## Commensurate-incommensurate limit of chemoepitaxy

### Energy and conventions

Upright lamellae of natural period $L_0$ lie on a chemical guide whose stripe pattern repeats with pitch $P$. In one-to-one registration each lamellar period occupies one stripe period. Let $x$ run across the stripes, and let the lamella assigned to the stripe at $x=jP$ sit at $jP+u(jP)$. The displacement $u(x)$ is treated as a continuous, single-valued function, so the local lamellar period is $P(1+u')$. It equals $L_0$ when $u'$ equals the natural misfit strain

$$d=\frac{L_0-P}{P}.$$

A displacement by $P$ brings a lamella onto an equivalent stripe, so the pinning energy has period $P$ in $u$. Per cross-sectional area $A$ normal to $x$, the free energy is

$$\frac{F[u]}{A}=\int dx\left\{\frac B2\,(u'-d)^2+V\left[1-\cos\frac{2\pi u}{P}\right]\right\}.$$

The compression modulus $B$ and the pinning strength $V$ are positive energy densities and are held fixed when $P$ changes. Perfect registration is $u=0$, with energy density $Bd^2/2$. Subtracting this and integrating the term linear in $u'$ gives

$$\frac{\Delta F}{A}=\int dx\left\{\frac B2\,u'^2+V\left[1-\cos\frac{2\pi u}{P}\right]\right\}-Bd\,\big[u(\infty)-u(-\infty)\big].$$

The guide is taken as infinitely long, with lamellae in register far away on both sides: $u(-\infty)=0$ and $u(\infty)=nP$, with integer $n$. The misfit then enters through the single term $-BdnP$. A step with $n=1$ is a soliton. It stretches the row of lamellae by one pitch, so that a given long stretch of guide holds one lamella fewer than stripes. A step with $n=-1$ inserts one lamella more.

### A model with one coordinate

The smallest model compares the registered state with a single soliton whose width $w>0$ is the one free coordinate:

$$u_w(x)=\frac{2P}{\pi}\arctan e^{x/w}.$$

This profile rises from $0$ to $P$. With $\sin(2\arctan e^{s})=\operatorname{sech}s$, its slope and pinning factor are

$$u_w'=\frac{P}{\pi w}\operatorname{sech}\frac xw,\qquad 1-\cos\frac{2\pi u_w}{P}=2\operatorname{sech}^2\frac xw .$$

Since $\int_{-\infty}^{\infty}\operatorname{sech}^2(x/w)\,dx=2w$, the energy of the soliton relative to registration is

$$\varepsilon(w)=\frac{BP^2}{\pi^2w}+4Vw-BdP .$$

The elastic term favours a wide soliton and the pinning term a narrow one. Setting $\varepsilon'(w)=0$ gives

$$w_0=\frac{P}{2\pi}\sqrt{\frac BV},$$

and $\varepsilon''(w)=2BP^2/(\pi^2w^3)>0$ makes this the minimum. The elastic and pinning terms are equal there, each being $(2P/\pi)\sqrt{BV}$. Hence

$$\varepsilon(w_0)=\frac{4P}{\pi}\sqrt{BV}-BdP=BP\,(d_c-d),\qquad d_c=\frac4\pi\sqrt{\frac VB}.$$

For $d>d_c$ the soliton has lower energy than perfect registration. For negative $d$ the mirrored profile $-u_w$ gives the same condition with $|d|$ in place of $d$. The pitch $P$ has cancelled from $d_c$, because the cost of a soliton and its gain from the misfit are both proportional to $P$.

The role of the width is visible when the energy is written as

$$\varepsilon(w)=BP\left[\frac{d_c}{2}\left(\frac{w_0}{w}+\frac{w}{w_0}\right)-d\right].$$

A soliton held at $w=2w_0$ would lower the energy when $d>\tfrac{5}{4}\,d_c$. Relaxing the width brings this threshold down to $d_c$.

### Comparison with the general statement

The model has restricted the shape of the soliton and the number of solitons. Both restrictions can be removed by completing a square. For any profile and either choice of sign,

$$\frac B2u'^2+V\left[1-\cos\frac{2\pi u}{P}\right]=\frac12\left[\sqrt B\,u'\mp2\sqrt V\left|\sin\frac{\pi u}{P}\right|\right]^2\pm2\sqrt{BV}\left|\sin\frac{\pi u}{P}\right|u' .$$

The left side is the integrand of $\Delta F/A$, and the equality follows from $1-\cos2\theta=2\sin^2\theta$. The square is not negative. The last term depends on the end values of $u$ alone after integration, and one period contributes

$$2\sqrt{BV}\int_0^P\sin\frac{\pi u}{P}\,du=\frac{4P}{\pi}\sqrt{BV}=BPd_c .$$

With the upper sign for $n\ge0$ and the lower sign for $n<0$, every profile obeys

$$\frac{\Delta F}{A}\ \ge\ BP\,\big(|n|\,d_c-n\,d\big).$$

Three consequences follow.

1. If $|d|<d_c$, the right side is positive for every $n\neq0$. For $n=0$ the integral in $\Delta F/A$ vanishes when $u=0$ throughout and is positive otherwise. Perfect registration is therefore the unique state of lowest energy, apart from a shift of the whole row by a multiple of $P$.
2. If $|d|>d_c$, the one-coordinate model supplies a profile with $\Delta F<0$. Perfect registration is then no longer the state of lowest energy.
3. For $n=1$ the bound is reached when $\sqrt B\,u'=2\sqrt V\sin(\pi u/P)$. The profile $u_w$ satisfies this equation at $w=w_0$, so no other shape has a lower energy.

The threshold of the one-coordinate model is thus the threshold of the full continuum energy, including its numerical factor $4/\pi$.

### How a soliton enters

The bound for $n=0$ reads $\Delta F\ge0$ at every value of $d$. A rearrangement confined to the interior leaves both end values of $u$ unchanged, so it cannot lower the energy of the registered state. In this one-dimensional model the number of solitons changes through an end of the row.

Let the film occupy $x\le0$, with a free end at $x=0$ and register deep inside, $u(-\infty)=0$. Take $d>0$ and call the end displacement $u(0)=qP$. The same completed square, integrated from $0$ to $qP$ with $0\le q\le1$, gives the lowest energy for a given $q$:

$$e(q)=BP\left[\frac{d_c}{2}\,(1-\cos\pi q)-d\,q\right].$$

For $0<q<1$ it is reached by the soliton profile cut off at the end, $u_{w_0}(x+a)$ with $e^{a/w_0}=\tan(\pi q/2)$. The slope of $e(q)$ vanishes where

$$\sin\pi q=\frac{d}{d_e},\qquad d_e=\frac\pi2\,d_c=2\sqrt{\frac VB}.$$

For $0<d<d_e$ there is a minimum at $q_1=\pi^{-1}\arcsin(d/d_e)$ and a maximum at $1-q_1$. An entering soliton carries the end displacement continuously from $q_1P$ past $P$, so it must cross the barrier

$$\frac{\Delta F_b}{A}=e(1-q_1)-e(q_1)=BP\left[d_c\sqrt{1-\frac{d^2}{d_e^2}}-d\,(1-2q_1)\right].$$

Once the soliton is far inside, the end relaxes to the displacement $(1+q_1)P$. The total change of energy then approaches $BP(d_c-d)$, so the free end leaves the threshold $d_c$ unchanged.

The two strains have different meanings. Above $d_c$ a soliton lowers the energy. From $d_e$ upward $e(q)$ falls throughout $0<q<1$, and the soliton enters without a barrier. For $d_c<d<d_e$ the registered row is metastable.

### Numbers for a model film

A model film of a lamellar block copolymer lies on one-to-one stripes. Its natural period is set to $L_0$ = 20 nm. The assumed modulus is $B$ = 2 × 10⁶ J/m³ and the assumed pinning strength is $V$ = 5 × 10³ J/m³. These give

- the energetic limit $d_c$ = 0.0637,
- the limit of barrier-free entry $d_e$ = 0.100.

The condition $|d|<d_c$ is equivalent to $L_0/(1+d_c)<P<L_0/(1-d_c)$. Registration is the state of lowest energy for pitches between 18.8 nm and 21.4 nm. The interval is not symmetric about $L_0$, because $d$ is measured relative to $P$. At a pitch of 19 nm the soliton width parameter is $w_0$ = 60.5 nm.

Three guides with pitch below $L_0$ fall into the three regimes:

| $P$ (nm) | $d$ | Soliton energy $BP(d_c-d)$ (meV/nm²) | Entry barrier $\Delta F_b/A$ (meV/nm²) | Registered row |
|---|---|---|---|---|
| 19 | 0.0526 | 2.62 | 4.76 | lowest energy |
| 18.5 | 0.0811 | −4.02 | 1.15 | metastable |
| 18 | 0.111 | −10.7 | none | unstable at a free end |

The energies are per area of the cross-section normal to $x$. Multiplication by the film thickness and by the length of the stripes gives the energy of one straight soliton. The values belong to the model with its assumed $B$ and $V$.

The plot below shows the lowest energy $e(q)$ at a given end displacement $qP$ for the three guides, with $L_0$, $B$ and $V$ held at the values above. At $P$ = 19 nm the curve passes over a barrier and ends above zero at $q=1$, while at 18.5 nm it ends below zero but a barrier remains. At 18 nm it falls all the way, so nothing holds the soliton back.

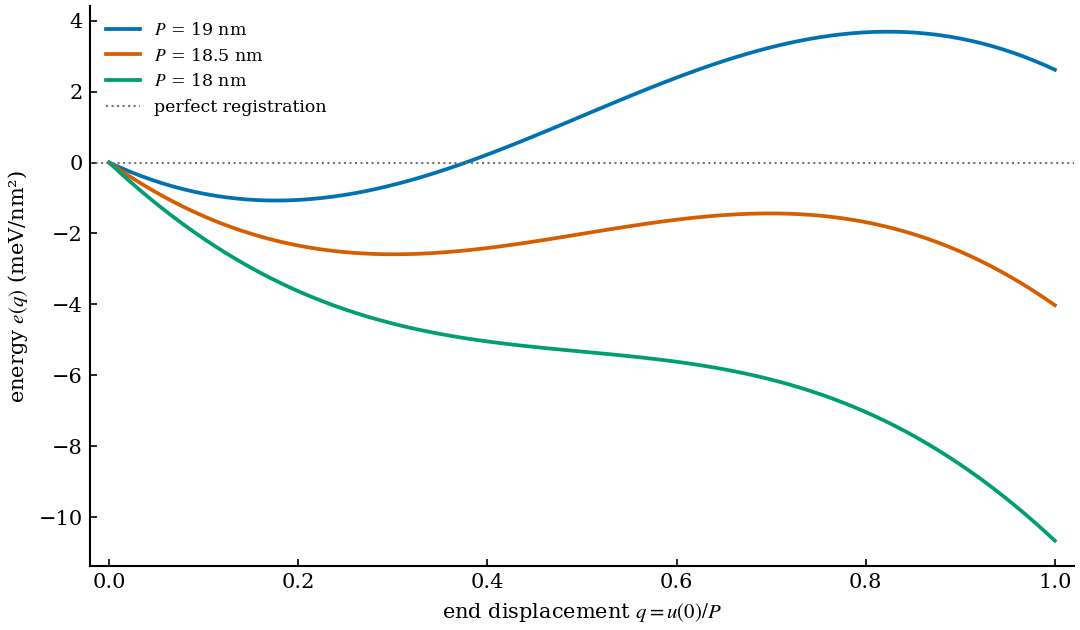

### Problems

**1.** Replace the cosine pinning by parabolic wells, $U(u)=8Vu^2/P^2$ for $|u|\le P/2$, repeated with period $P$. The height at $u=P/2$ equals that of the cosine. Find the energetic limit.

*Solution.* Completing the square with a general pinning energy $U$ gives the soliton cost $\int_0^P\sqrt{2BU}\,du$. By symmetry this is

$$2\int_0^{P/2}4\sqrt{BV}\,\frac uP\,du=P\sqrt{BV}.$$

Equating it to $BdP$ gives $d_c=\sqrt{V/B}$. The factor $4/\pi$ therefore belongs to the cosine.

**2.** In a second model film, $L_0$ and $B$ are as above, but the state of lowest energy changes at a pitch of 19 nm. Find $V$ for cosine pinning.

*Solution.* The misfit at this pitch equals the limit, $d_c$ = 0.0526. Solving $d_c=(4/\pi)\sqrt{V/B}$ for the pinning strength gives $V=B(\pi d_c/4)^2$ = 3420 J/m³.